Adiabatic pressure droop of an adsorbed phosphine source

Student: The cylinder holds phosphine on a carbon monolith. I open the valve, the loading falls and the pressure falls along the isotherm. Why bring in heat at all?

Lecturer: Because desorption takes up heat, and without a supply the bed has to provide it. First the conventions. Loading q is in moles of phosphine per kilogram of carbon, and withdrawal means dq < 0. U, S and C are the energy, entropy and heat capacity of everything that shares the bed temperature, also per kilogram of carbon. C is taken at constant loading: C = (∂U/∂T)_q. In ln P, the pressure is divided by a fixed reference pressure. The isosteric heat is defined by the slope at constant loading:

qₛₜ = RT² (∂ln P/∂T)_q.

The claim, for equilibrium desorption without heat supply, is

dln P/dq = (∂ln P/∂q)_T + qₛₜ²/(RT²C).

Student: And the premises?

Lecturer: The bed is rigid, has one temperature and one pressure, and stays in sorption equilibrium. The gas is ideal. Gas held in the voids is left out of the inventory. Gas leaves the bed at the bed's own T and P.

ROUTE 1: ENERGY BALANCE AND A PISTON

Student: You defined qₛₜ by a slope of pressure. Why should a slope tell me how much heat the bed loses?

Lecturer: That has to be proved. Let λ be the heat absorbed per mole desorbed at constant T and at the equilibrium pressure. Put the bed in a closed cylinder with a piston touching it, so the gas volume V starts at zero. Move the piston out by dV, with V counted per kilogram of carbon. This releases

dn = P dV/(RT).

The bed loses dn, the gas gains dn, and the piston receives work P dV. With u_g and h_g the molar energy and enthalpy of the gas, the first law gives

λ dn = −(∂U/∂q)_T dn + u_g dn + P dV.

Since P dV = RT dn and h_g = u_g + RT,

λ = h_g − (∂U/∂q)_T.

Student: That is a heat. I still see no pressure slope.

Lecturer: The closed cylinder obeys the Maxwell relation (∂S_tot/∂V)_T = (∂P/∂T)_V, where S_tot is the entropy of bed plus gas. Evaluate both sides at V = 0. On the left, the entropy gained is λ dn/T, so the derivative is λP/(RT²). On the right, all the phosphine is adsorbed at V = 0, so changing T there keeps q constant. Therefore

λP/(RT²) = (∂P/∂T)_q, or (∂ln P/∂T)_q = λ/(RT²).

Comparison with the definition gives λ = qₛₜ.

Student: Fine. Now open the valve.

Lecturer: Now the bed is an open system. No heat enters, and each mole that leaves carries its enthalpy h_g, which includes the flow work. We neglect the kinetic energy of the outflow. Hence

dU = h_g dq.

The energy of the bed also changes as

dU = C dT + (∂U/∂q)_T dq.

Subtracting,

C dT = [h_g − (∂U/∂q)_T] dq = qₛₜ dq, so dT/dq = qₛₜ/C.

Student: A positive derivative? You said the bed cools.

Lecturer: It does: dq is negative, so for positive qₛₜ and C, dT is negative too. Now follow the pressure, which is a function of q and T:

dln P/dq = (∂ln P/∂q)_T + (∂ln P/∂T)_q dT/dq
= (∂ln P/∂q)_T + [qₛₜ/(RT²)] [qₛₜ/C].

That is the claim.

ROUTE 2: FREE ENERGY AND ENTROPY BALANCE

Student: The square looks like a coincidence. One factor came from a pressure slope, the other from an energy balance.

Lecturer: Then derive it without the piston and without the enthalpy balance. Let F(T,q) be the Helmholtz energy of the bed per kilogram of carbon:

dF = −S dT + μ dq.

Equality of its mixed second derivatives gives

(∂μ/∂T)_q = −(∂S/∂q)_T.

At equilibrium μ equals the chemical potential of the gas, whose differential is −s_g dT + RT dln P, with s_g the molar entropy of the gas. Setting the two differentials equal,

(∂μ/∂q)_T dq − (∂S/∂q)_T dT = −s_g dT + RT dln P.

Define Δs = s_g − (∂S/∂q)_T, the entropy gained per mole desorbed. Then

RT dln P = (∂μ/∂q)_T dq + Δs dT.   (a)

Student: And the temperature?

Lecturer: From entropy. No heat enters, and desorption at equilibrium produces no entropy inside the bed. The bed's entropy therefore changes by what the gas carries out:

dS = s_g dq.

At constant loading dU = T dS, so (∂S/∂T)_q = C/T, and

dS = (C/T) dT + (∂S/∂q)_T dq.

Subtracting,

dT = (TΔs/C) dq.   (b)

Put (b) into (a) and divide by RT dq:

dln P/dq = (1/RT)(∂μ/∂q)_T + Δs²/(RC).

Student: That contains neither the isotherm slope nor qₛₜ.

Lecturer: Both are in (a). Set dT = 0: the first term is (∂ln P/∂q)_T. Set dq = 0: (∂ln P/∂T)_q = Δs/(RT), so the definition gives qₛₜ = TΔs. Thus Δs²/(RC) = qₛₜ²/(RT²C), and the claim follows again. The square is no coincidence. The same Δs sets how strongly the bed cools and how strongly the pressure responds to cooling.

WHAT EACH ROUTE ASSUMES

Student: Which assumptions belong to which route?

Lecturer: Both use the premises stated at the start: a rigid, uniform bed in equilibrium, an ideal gas, no void inventory and no heat supply.

Route 1 adds an enthalpy balance for the open bed, with the kinetic energy of the outflow neglected. It takes the link between heat and pressure slope from the Maxwell relation of a closed cylinder. It does not use a chemical potential.

Route 2 adds equality of chemical potentials and an entropy balance with no entropy production inside the bed. It does not use an enthalpy balance. Throttling at the valve lies downstream of the boundary, so entropy produced there does not enter.

Neither route assumes a particular isotherm, a constant qₛₜ or a constant C.

DOES COOLING ALWAYS ADD TO THE DROOP?

Student: "Always" makes me suspicious. What if qₛₜ changes sign?

Lecturer: The added term contains qₛₜ squared. With T > 0 and C > 0, it is positive for any nonzero qₛₜ. If qₛₜ is positive, withdrawal cools the bed and the cooling lowers P. If qₛₜ were negative, withdrawal would warm the bed and the warming would lower P. If qₛₜ = 0, the term vanishes. So whenever the bed does cool, the cooling adds to the droop.

Student: That is a local slope. After a finite withdrawal the bed is at another temperature, where the isotherm slope may differ.

Lecturer: Then compare pressures at the same final loading q. The isothermal source is at T₀, the adiabatic one at T₁ < T₀. Integrating the definition of qₛₜ at that loading,

ln(P_ad/P_iso) = −∫ qₛₜ/(RT²) dT, from T₁ to T₀.

For positive qₛₜ the right side is negative, whatever the isotherm slope did on the way.

Student: Could I use the heat capacity at constant pressure for C?

Lecturer: No. Warming at constant pressure drives gas off, and that takes extra heat. Let A = (∂ln P/∂q)_T, with A > 0. The heat supplied while gas leaves is dU − h_g dq = C dT − qₛₜ dq. At constant pressure, A dq = −qₛₜ dT/(RT²). The heat per kelvin is then

C_P = C + qₛₜ²/(RT²A).

The result can therefore also be written dln P/dq = A C_P/C. Putting C_P where C belongs would count the desorption heat twice and make the added term too small.

A MODEL SOURCE

Student: Give me numbers.

Lecturer: For a model, not for measured phosphine on carbon. Take a Langmuir isotherm with constant qₛₜ:

P = K [q/(q_m − q)] exp(−qₛₜ/(RT)),

with K constant. The assumed parameters are a capacity q_m of 10 mol/kg, qₛₜ of 25 kJ/mol, a heat capacity C₀ of the empty bed of 800 J/(kg K), and a constant molar heat capacity c_p of the gas of 40 J/(mol K). The source starts at 300 K, 80 kPa and a loading q₀ of 6 mol/kg. We withdraw 0.5 mol/kg.

Student: Why do you need the heat capacity of the gas? The gas leaves.

Lecturer: Because C and qₛₜ are not independent. From (∂U/∂q)_T = h_g − qₛₜ,

(∂C/∂q)_T = c_p − (∂qₛₜ/∂T)_q.

With constant qₛₜ this integrates to C = C₀ + c_p q. At the start C is 1040 J/(kg K). The two parts of the initial slope are

isothermal: q_m/[q₀(q_m − q₀)] = 0.417 kg/mol
thermal: qₛₜ²/(RT₀²C) = 0.803 kg/mol

Student: So in this model the thermal part is the larger one.

Lecturer: Yes, at the starting point. For the whole withdrawal, integrate dT/dq = qₛₜ/(C₀ + c_p q) from q₀ to the final loading q₁:

T₁ = T₀ + (qₛₜ/c_p) ln[(C₀ + c_p q₁)/(C₀ + c_p q₀)].

This gives T₁ = 287.9 K, a cooling of 12.1 K. The isotherm gives the final pressures:

held at T₀: 65.2 kPa
without heat supply: 42.7 kPa

Student: And if I warm the bed back to T₀ with the valve shut?

Lecturer: With void gas left out, the loading stays at q₁. The pressure then returns to the isothermal value of 65.2 kPa, not to the starting pressure. The difference between the two final pressures is the part of the droop that heat restores; the rest belongs to the phosphine withdrawn.

The amount withdrawn, q₀ − q₁, is varied in the plot, while the starting point stays at 300 K, 80 kPa and 6 mol/kg and the assumed parameters keep their values. Both final pressures fall as more phosphine is taken, but the one without heat supply falls faster. The gap between the curves is the part that heat restores, and it widens over the range shown.

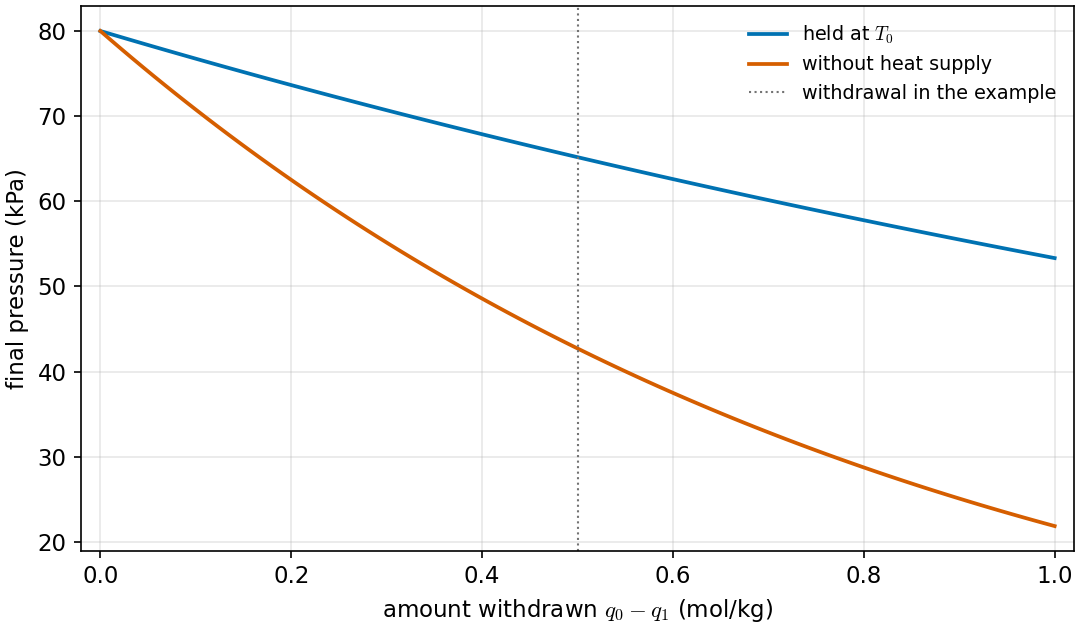

